# Why does $G^<$ drop out of the current, and why does the phonon coupling leave the saturation current alone?

I am modelling a metal–oxide–metal stack in which electrons pass through one defect level in the oxide. The level is spinless and couples to one local vibration (a Holstein level). For lead $\alpha=L,R$ I start from the Meir–Wingreen formula

$$I_\alpha=\frac{e}{h}\int dE\,\Gamma_\alpha(E)\left\{f_\alpha(E)\,i\left[G^r(E)-G^a(E)\right]+iG^<(E)\right\}.$$

The phonons make $G^<$ awkward. When can I replace it by the spectral function $\rho=-\mathrm{Im}\,G^r/\pi$? And how can the current at large bias be independent of the electron–phonon coupling, when that coupling reshapes $\rho$?

---

## Answer

You can replace it when $\Gamma_L(E)=\lambda\,\Gamma_R(E)$ with one constant $\lambda$. If the widths are also constant in energy and bias, the saturation current follows from the normalisation of $\rho$. The six problems below build this up and end with your defect.

**Conventions.** $e>0$, and $I_\alpha$ is $e$ times the electron flow from lead $\alpha$ into the level. $I=I_L$ is therefore positive when electrons move from left to right; the conventional charge current has the opposite sign. The level operator is $d$, its occupation is $n=\langle d^\dagger d\rangle$, and

$$G^<(E)=\frac{i}{\hbar}\int dt\,e^{iEt/\hbar}\langle d^\dagger(0)d(t)\rangle,\qquad G^>(E)=-\frac{i}{\hbar}\int dt\,e^{iEt/\hbar}\langle d(t)d^\dagger(0)\rangle .$$

**Premises.** The leads are noninteracting, each with its own Fermi function $f_\alpha$. Tunnelling is bilinear in lead and level operators, the interaction acts on the level alone, and the state is stationary.

### Problem 1: Read the formula as gain minus loss

*Rewrite $I_\alpha$ with the filled part $N=-iG^</2\pi$ and the empty part $P=iG^>/2\pi$ of the spectrum.*

**Solution.** From $G^r-G^a=G^>-G^<$ and $G^r-G^a=2i\,\mathrm{Im}\,G^r=-2\pi i\rho$ we get

$$\rho(E)=P(E)+N(E).$$

The braces in the Meir–Wingreen formula become $2\pi(f_\alpha\rho-N)$. With $h=2\pi\hbar$,

$$I_\alpha=\frac{e}{\hbar}\int dE\,\Gamma_\alpha\,(f_\alpha\rho-N)=\frac{e}{\hbar}\int dE\,\Gamma_\alpha\left[f_\alpha P-(1-f_\alpha)N\right].\tag{1}$$

The first term is an electron entering the empty level from an occupied lead state. The second is an electron leaving the filled level into an empty lead state.

### Problem 2: Eliminate $G^<$

*Let $\Gamma_L(E)=\lambda\Gamma_R(E)$ with constant $\lambda>0$. Remove $N$ from the current.*

**Solution.** The vibration carries no charge and $n$ is constant in time, so $I_L+I_R=0$. Hence, for any number $x$,

$$I=x\,I_L-(1-x)\,I_R .$$

Inserting (1), the coefficient of $-N$ in the integrand is $x\Gamma_L-(1-x)\Gamma_R=\left[x\lambda-(1-x)\right]\Gamma_R$. It vanishes at every energy for

$$x=\frac{1}{1+\lambda}.$$

What remains are the terms with $f_L$ and $f_R$, and both carry the same prefactor:

$$x\Gamma_L=(1-x)\Gamma_R=\frac{\lambda\Gamma_R}{1+\lambda}=\frac{\Gamma_L\Gamma_R}{\Gamma_L+\Gamma_R}.$$

Therefore

$$\boxed{I=\frac{e}{\hbar}\int dE\,\left[f_L(E)-f_R(E)\right]\frac{\Gamma_L\Gamma_R}{\Gamma_L+\Gamma_R}\,\rho(E)}\tag{2}$$

The constancy of $\lambda$ enters through $x$. Stationarity equates two energy integrals, so $x$ has to be a number that can stand outside them.

Equation (2) removes $G^<$ from the formula, but $\rho$ is still the spectral function of the biased, interacting level. It may depend on the bias through $n$, as Problem 5 shows.

### Problem 3: Check the prefactor without interaction

*Take constant $\Gamma_L,\Gamma_R$, set $\Gamma=\Gamma_L+\Gamma_R$, and use a bare level at $\varepsilon_0$. Show that (1) and (2) both give the Landauer current.*

**Solution.** The retarded function is $G^r=1/(E-\varepsilon_0+i\Gamma/2)$, so

$$\rho(E)=\frac{1}{2\pi}\,\frac{\Gamma}{(E-\varepsilon_0)^2+\Gamma^2/4}.$$

The Keldysh relation $G^<=G^r\,i(\Gamma_Lf_L+\Gamma_Rf_R)\,G^a$ gives

$$N=\frac{\Gamma_Lf_L+\Gamma_Rf_R}{\Gamma}\,\rho .$$

In (1) the left lead then contributes

$$\Gamma_L(f_L\rho-N)=\frac{\Gamma_L\Gamma_R}{\Gamma}(f_L-f_R)\,\rho ,$$

which is the integrand of (2). Inserting the Lorentzian,

$$I=\frac{e}{h}\int dE\,(f_L-f_R)\,\frac{\Gamma_L\Gamma_R}{(E-\varepsilon_0)^2+\Gamma^2/4}.$$

This is the Landauer formula with the Breit–Wigner transmission.

### Problem 4: Saturation current

*Keep $\Gamma_L$ and $\Gamma_R$ constant in energy and bias (the wide-band limit), with any interaction on the level. Let the bias be so large that $f_L=1$ and $f_R=0$ wherever $\rho$ has weight. Find $I$.*

**Solution.** Constant widths are proportionate, with $\lambda=\Gamma_L/\Gamma_R$, so (2) applies and reduces to

$$I_{\rm sat}=\frac{e}{\hbar}\frac{\Gamma_L\Gamma_R}{\Gamma}\int dE\,\rho(E).$$

The definitions of $G^>$ and $G^<$ give

$$\rho(E)=\int\frac{dt}{2\pi\hbar}\,e^{iEt/\hbar}\,\langle\{d(t),d^\dagger(0)\}\rangle .$$

Integrating over $E$ produces $\delta(t)$ and leaves the equal-time anticommutator $\{d,d^\dagger\}=1$. Hence

$$\boxed{I_{\rm sat}=\frac{e}{\hbar}\,\frac{\Gamma_L\Gamma_R}{\Gamma_L+\Gamma_R}}\tag{3}$$

The interaction can move spectral weight, but it cannot change the total.

Equation (1) gives the same answer by counting. With $\int P\,dE=1-n$ and $\int N\,dE=n$, the inflow is $e\Gamma_L(1-n)/\hbar$ and the outflow is $e\Gamma_Rn/\hbar$. They balance at $n=\Gamma_L/\Gamma$, and either one then equals (3).

### Problem 5: Spectrum of the Holstein level

*The level and its vibration obey*

$$H=\varepsilon_0d^\dagger d+\hbar\omega\,b^\dagger b+M\,d^\dagger d\,(b+b^\dagger),\qquad M\ge0 .$$

*Before each electron transfer the vibration has relaxed to the ground state belonging to the present charge. All line widths are taken to zero, so that currents are of lowest order in $\Gamma$. Find $P$ and $N$.*

**Solution.** Define $g=(M/\hbar\omega)^2$ and $B=b+\sqrt g$. For the filled level, completing the square gives

$$H_1=\tilde\varepsilon+\hbar\omega B^\dagger B,\qquad \tilde\varepsilon=\varepsilon_0-g\hbar\omega .$$

The vibrational ground state $|0\rangle$ of the empty level satisfies $b|0\rangle=0$, so $B|0\rangle=\sqrt g\,|0\rangle$. It is a coherent state of the displaced oscillator, and it contains the $k$-th displaced state with probability

$$p_k=e^{-g}\frac{g^k}{k!},\qquad \sum_{k=0}^\infty p_k=1 .$$

Adding an electron while exciting $k$ quanta takes the energy $\tilde\varepsilon+k\hbar\omega$.

Removal starts from the displaced ground state, for which $b=-\sqrt g$, and this yields the same $p_k$. If $k$ quanta stay behind, the electron leaves with $\tilde\varepsilon-k\hbar\omega$. Thus

$$P=(1-n)\sum_kp_k\,\delta(E-\tilde\varepsilon-k\hbar\omega),\qquad N=n\sum_kp_k\,\delta(E-\tilde\varepsilon+k\hbar\omega).\tag{4}$$

The sum $\rho=P+N$ integrates to 1 for every $g$ and $n$, as Problem 4 requires. Its shape depends on $n$: the empty level has its phonon lines above $\tilde\varepsilon$, the filled level below.

### Problem 6: The oxide defect under bias

*Apply the result to a model defect with assumed parameters: $\hbar\omega=$ 50 meV, $g=$ 2, $\Gamma_L=$ 0.001 meV, $\Gamma_R=$ 0.003 meV. The level is assumed to stay at $\tilde\varepsilon=$ 60 meV above the midpoint of the chemical potentials $\mu_L=eV/2$ and $\mu_R=-eV/2$. The leads are at zero temperature. Find $I(V)$, and compare with a second assumed coupling $g=$ 4 at the same $\tilde\varepsilon$.*

**Solution.** At every bias used below, $\mu_R<\tilde\varepsilon<\mu_L$. Electrons then enter from the left and leave to the right. Entry needs $\tilde\varepsilon+k\hbar\omega<\mu_L$, and exit needs $\tilde\varepsilon-k\hbar\omega>\mu_R$. The open fractions of the phonon lines are

$$A=\sum_{k<(\mu_L-\tilde\varepsilon)/\hbar\omega}p_k,\qquad B=\sum_{k<(\tilde\varepsilon-\mu_R)/\hbar\omega}p_k .$$

Equation (1) gives the inflow $e\Gamma_LA(1-n)/\hbar$ and the outflow $e\Gamma_RBn/\hbar$, so that

$$n=\frac{\Gamma_LA}{\Gamma_LA+\Gamma_RB}.$$

By (4), the spectral weight between $\mu_R$ and $\mu_L$ is

$$W=(1-n)A+nB=\frac{\Gamma AB}{\Gamma_LA+\Gamma_RB},$$

and (2) yields

$$I=I_{\rm sat}W=\frac{e}{\hbar}\,\frac{\Gamma_LA\;\Gamma_RB}{\Gamma_LA+\Gamma_RB}.\tag{5}$$

This equals the inflow found from (1), so the spectral-function formula and the direct count agree at every bias, not merely at saturation.

For these parameters (3) gives $I_{\rm sat}=$ 0.183 nA. The columns $A$ to $W$ belong to $g=$ 2.

| $V$ (V) | $A$ | $B$ | $n$ | $W$ | $I$ (nA), $g=$ 2 | $I$ (nA), $g=$ 4 |
|---|---|---|---|---|---|---|
| 0.2 | 0.135 | 0.857 | 0.0500 | 0.171 | 0.0313 | 0.00440 |
| 0.4 | 0.677 | 0.983 | 0.187 | 0.734 | 0.134 | 0.0526 |
| 0.8 | 0.995 | 1.00 | 0.249 | 0.997 | 0.182 | 0.167 |
| 1.6 | 1.00 | 1.00 | 0.250 | 1.00 | 0.183 | 0.183 |

**How the coupling acts.** At the lowest bias the stronger coupling gives the smaller current, because more of its spectral weight lies outside the window. At the highest bias both currents have reached $I_{\rm sat}$. Without coupling, $p_0=1$ and $A=B=1$, so all four rows would show $I_{\rm sat}$. In this model the phonons therefore delay saturation but leave its height unchanged.

How does the current climb to saturation for the two couplings? The plot shows $I(V)$ from (5) at zero temperature for $g=$ 2 and $g=$ 4, with $\hbar\omega=$ 50 meV, $\tilde\varepsilon=$ 60 meV, $\Gamma_L=$ 0.001 meV and $\Gamma_R=$ 0.003 meV held fixed. Both currents rise in steps as $\mu_L$ passes successive phonon lines, and the curve for the stronger coupling approaches the common limit $I_{\rm sat}$ at higher bias.

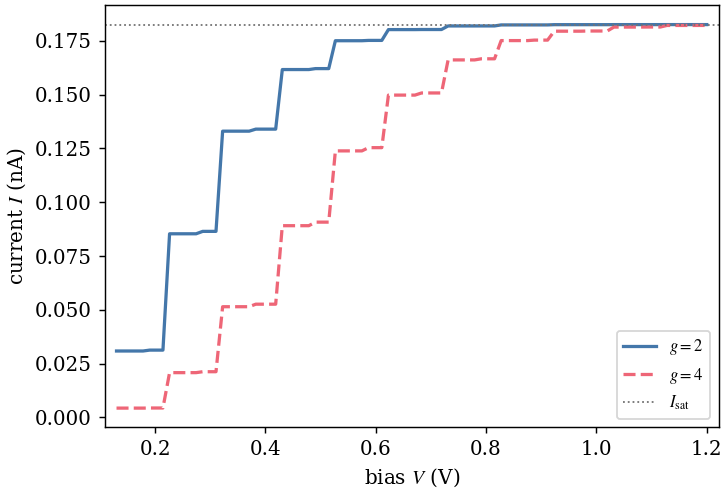

**Reversed bias.** Exchange the roles of the leads: electrons now enter from the right with fraction $A$ and leave to the left with fraction $B$. The magnitude of the current becomes

$$|I(-V)|=\frac{e}{\hbar}\,\frac{\Gamma_RA\;\Gamma_LB}{\Gamma_RA+\Gamma_LB}.$$

The denominator in (5) exceeds this one by $(\Gamma_R-\Gamma_L)(B-A)$. Here $\Gamma_R>\Gamma_L$, so the reversed current is the larger one whenever $B>A$. At 0.4 V and $g=$ 2 it is 0.161 nA, against 0.134 nA forward.

The factor $f_L-f_R$ in (2) merely changes sign on reversal. The difference in magnitude comes from $\rho$, which follows the occupation $n$. At saturation $A=B=1$, and the two magnitudes coincide.